\noindent\textbf{Student:} I have a GaAs wafer with a fine mask, and a fraction $f$ of it is open. Material that arrives over the mask has to go somewhere, so the openings should grow $1/f$ times faster than a bare wafer. Why do you disagree?

\medskip
\noindent\textbf{Lecturer:} Because unused precursor can stay in the gas, raise the concentration there and reduce the supply from above. Let us fix the premises and see how much that matters.

One dilute gallium species limits growth, and arsenic is in excess. The species crosses a stagnant layer $0<z<d$ by steady diffusion with constant diffusivity $D$, without reacting in the gas. At $z=d$ its concentration is held at $C_0>0$. The wafer is the plane $z=0$, and the height of mask and film is neglected. Openings consume the species at the rate $kc$ per area; the mask consumes nothing, and nothing migrates along it. The pattern repeats on a square cell of side $p$, and the openings may have any shape. The bare wafer has the same $C_0$, $D$, $d$ and $k$.

With $\chi=1$ on openings and $\chi=0$ on the mask,
\begin{equation}
\nabla^2c=0,\qquad c(z=d)=C_0,\qquad
D\,\frac{\partial c}{\partial z}\Big|_{z=0}=k\chi c .
\end{equation}
The $z$ axis points away from the wafer, so $D\,\partial c/\partial z$ is the flux towards it. Define
\begin{equation}
\mathrm{Da}=\frac{kd}{D},\qquad \varepsilon=\frac{kp}{2\pi D}.
\end{equation}
The premise on the period is $\varepsilon\ll1$.

\medskip
\noindent\textbf{Student:} Then you will say the concentration is uniform along the surface, and I will ask why.

\medskip
\noindent\textbf{Lecturer:} So I won't assume it. Let $\langle\cdot\rangle$ be the average over a cell at fixed $z$, and write $c=\bar c(z)+u$ with $\langle u\rangle=0$. Averaging Laplace's equation removes the lateral derivatives, by periodicity, and leaves $\bar c''=0$. The mean profile is a straight line. With $c_s=\bar c(0)$, the mean flux to the wafer is
\begin{equation}
J=\frac{D(C_0-c_s)}{d}.
\end{equation}
Let $c_o=\langle\chi c\rangle/f$ be the mean surface concentration over the openings. Averaging the surface condition gives
\begin{equation}
J=fk\,c_o .
\end{equation}

\medskip
\noindent\textbf{Student:} Two different concentrations, $c_s$ over the whole cell and $c_o$ over the openings. You need them to be equal.

\medskip
\noindent\textbf{Lecturer:} I need a bound on their difference. The function $u$ is harmonic, periodic and zero at $z=d$. Multiply $\nabla^2u=0$ by $u$, average, and integrate by parts over the layer:
\begin{equation}
\int_0^d\langle|\nabla u|^2\rangle\,dz
=-\Big\langle u\,\frac{\partial u}{\partial z}\Big\rangle_{z=0}.
\end{equation}
At the surface $D\,\partial u/\partial z=k\chi(c_s+u)-J$. The term with $J$ drops out because $\langle u\rangle=0$. Since $\langle\chi u\rangle=f(c_o-c_s)$ at $z=0$,
\begin{equation}
D\int_0^d\langle|\nabla u|^2\rangle\,dz+k\langle\chi u^2\rangle_{z=0}
=kf\,c_s(c_s-c_o).
\label{energy}
\end{equation}

\medskip
\noindent\textbf{Student:} That still contains the whole field above the wafer.

\medskip
\noindent\textbf{Lecturer:} Expand it in lateral waves. Each wavevector $\mathbf q=(2\pi/p)(m,n)$, with integers $m,n$ not both zero, carries the height profile $\sinh[q(d-z)]/\sinh(qd)$, where $q=|\mathbf q|$. If $\hat u_{\mathbf q}$ is its amplitude at the surface, then
\begin{equation}
\int_0^d\langle|\nabla u|^2\rangle\,dz
=\sum_{\mathbf q\ne0}|\hat u_{\mathbf q}|^2\,q\coth(qd)
\ge\frac{2\pi}{p}\langle u^2\rangle_{z=0}
\ge\frac{2\pi}{p}\langle\chi u^2\rangle_{z=0}.
\end{equation}
The first inequality uses $q\ge2\pi/p$ and $\coth(qd)\ge1$; the second uses $\chi\le1$. The Cauchy--Schwarz inequality adds
\begin{equation}
f^2(c_s-c_o)^2=\langle\chi u\rangle^2_{z=0}
\le f\,\langle\chi u^2\rangle_{z=0}.
\end{equation}
Insert both in (\ref{energy}) and divide by $kf$:
\begin{equation}
\left(1+\frac1\varepsilon\right)(c_s-c_o)^2\le c_s(c_s-c_o).
\label{ineq}
\end{equation}

\medskip
\noindent\textbf{Student:} You are about to divide by $c_s$. Could it vanish?

\medskip
\noindent\textbf{Lecturer:} If it did, (\ref{ineq}) would force $c_o=0$. Then $J=0$, and the straight-line profile would give $C_0=0$, against the premise. So set $s=(c_s-c_o)/c_s$. Inequality (\ref{ineq}) becomes $(1+1/\varepsilon)s^2\le s$, hence
\begin{equation}
0\le s\le\frac{\varepsilon}{1+\varepsilon},
\qquad
\beta\equiv\frac{c_s}{c_o}=\frac1{1-s},
\qquad
1\le\beta\le1+\varepsilon .
\end{equation}
For $\varepsilon\ll1$ the two concentrations agree to relative order $\varepsilon$, whatever the value of $f$.

\medskip
\noindent\textbf{Student:} Shouldn't you also require $p\ll d$?

\medskip
\noindent\textbf{Lecturer:} The bound did not use it, because $\coth(qd)\ge1$ at every thickness. But the two are related: $\varepsilon=\mathrm{Da}\,p/(2\pi d)$. When Da is not large, $p\ll d$ guarantees $\varepsilon\ll1$.

Now equate the two expressions for $J$ and substitute $c_s=\beta c_o$:
\begin{equation}
C_0-\beta c_o=f\,\mathrm{Da}\,c_o
\quad\Longrightarrow\quad
c_o=\frac{C_0}{\beta+f\,\mathrm{Da}}.
\end{equation}
On a bare wafer $f=1$ and $\chi=1$ everywhere, so $c_o=c_s$, $\beta=1$, and the surface concentration is $C_0/(1+\mathrm{Da})$. Growth rate is $kc$ times the same volume per incorporated gallium atom in both cases. The mean rate in the openings relative to the bare wafer is therefore
\begin{equation}
E=\frac{1+\mathrm{Da}}{\beta+f\,\mathrm{Da}},
\qquad
\frac{1+\mathrm{Da}}{1+\varepsilon+f\,\mathrm{Da}}
\le E\le
\frac{1+\mathrm{Da}}{1+f\,\mathrm{Da}} .
\end{equation}
As $\varepsilon\to0$ at fixed $f$ and Da, the bounds meet:
\begin{equation}
\boxed{\,E=\frac{1+\mathrm{Da}}{1+f\,\mathrm{Da}}\,}
\label{result}
\end{equation}

\medskip
\noindent\textbf{Student:} And my $1/f$? Surely a large Da brings it back.

\medskip
\noindent\textbf{Lecturer:} A large Da alone does not. From (\ref{result}),
\begin{equation}
1-fE=\frac{1-f}{1+f\,\mathrm{Da}} .
\end{equation}
This is the relative shortfall from $1/f$. For a mostly covered wafer it is small when $f\,\mathrm{Da}\gg1$, which is a stronger demand than $\mathrm{Da}\gg1$. The openings together must consume fast enough for diffusion to limit the supply.

Your $1/f$ rule and the enhancement $E$ from (\ref{result}) are plotted together against the open fraction, with Da held fixed along each curve and $\varepsilon\to0$. As the openings shrink, every curve for $E$ falls away from the $1/f$ line and levels off towards $1+\mathrm{Da}$. A larger Da follows the line further, but only down to a smaller $f$.

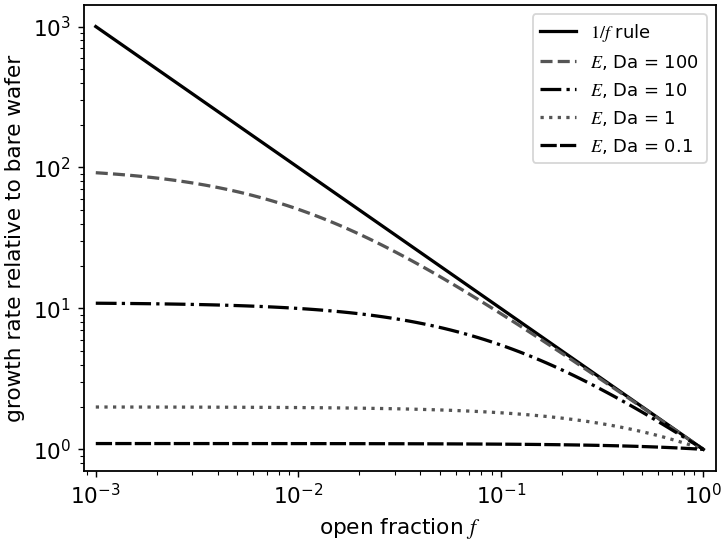

The same expression answers your first argument. The masked wafer consumes $fE$ times what the bare wafer does, and $fE<1$ whenever $f<1$. Your argument assumed that total consumption was unchanged.

\medskip
\noindent\textbf{Student:} My growth is at low temperature, limited by the surface reaction, with $\mathrm{Da}=0.1$. Is there any enhancement left?

\medskip
\noindent\textbf{Lecturer:} A little, and (\ref{result}) caps it. Its denominator exceeds 1, so $E<1+\mathrm{Da}=1.10$, however small the openings are. Take an open fraction $f=0.2$ and a period of 5000 nm, with an assumed layer thickness $d$ of 1 cm. First check the premise: $\varepsilon=\mathrm{Da}\,p/(2\pi d)$ is 7.96 parts per million. Then
\begin{equation}
E=\frac{1+0.1}{1+0.2\times 0.1}=1.078.
\end{equation}

\medskip
\noindent\textbf{Student:} So if the bare wafer receives 100 nm of GaAs?

\medskip
\noindent\textbf{Lecturer:} In the same time the openings receive a mean thickness of 107.8 nm. That is 7.84 per cent more, whereas your $1/f$ rule would have predicted 500 nm. The masked wafer as a whole consumes 0.216 times as much gallium as the bare one. These values belong to the model with the stated Da, $f$, $p$ and $d$.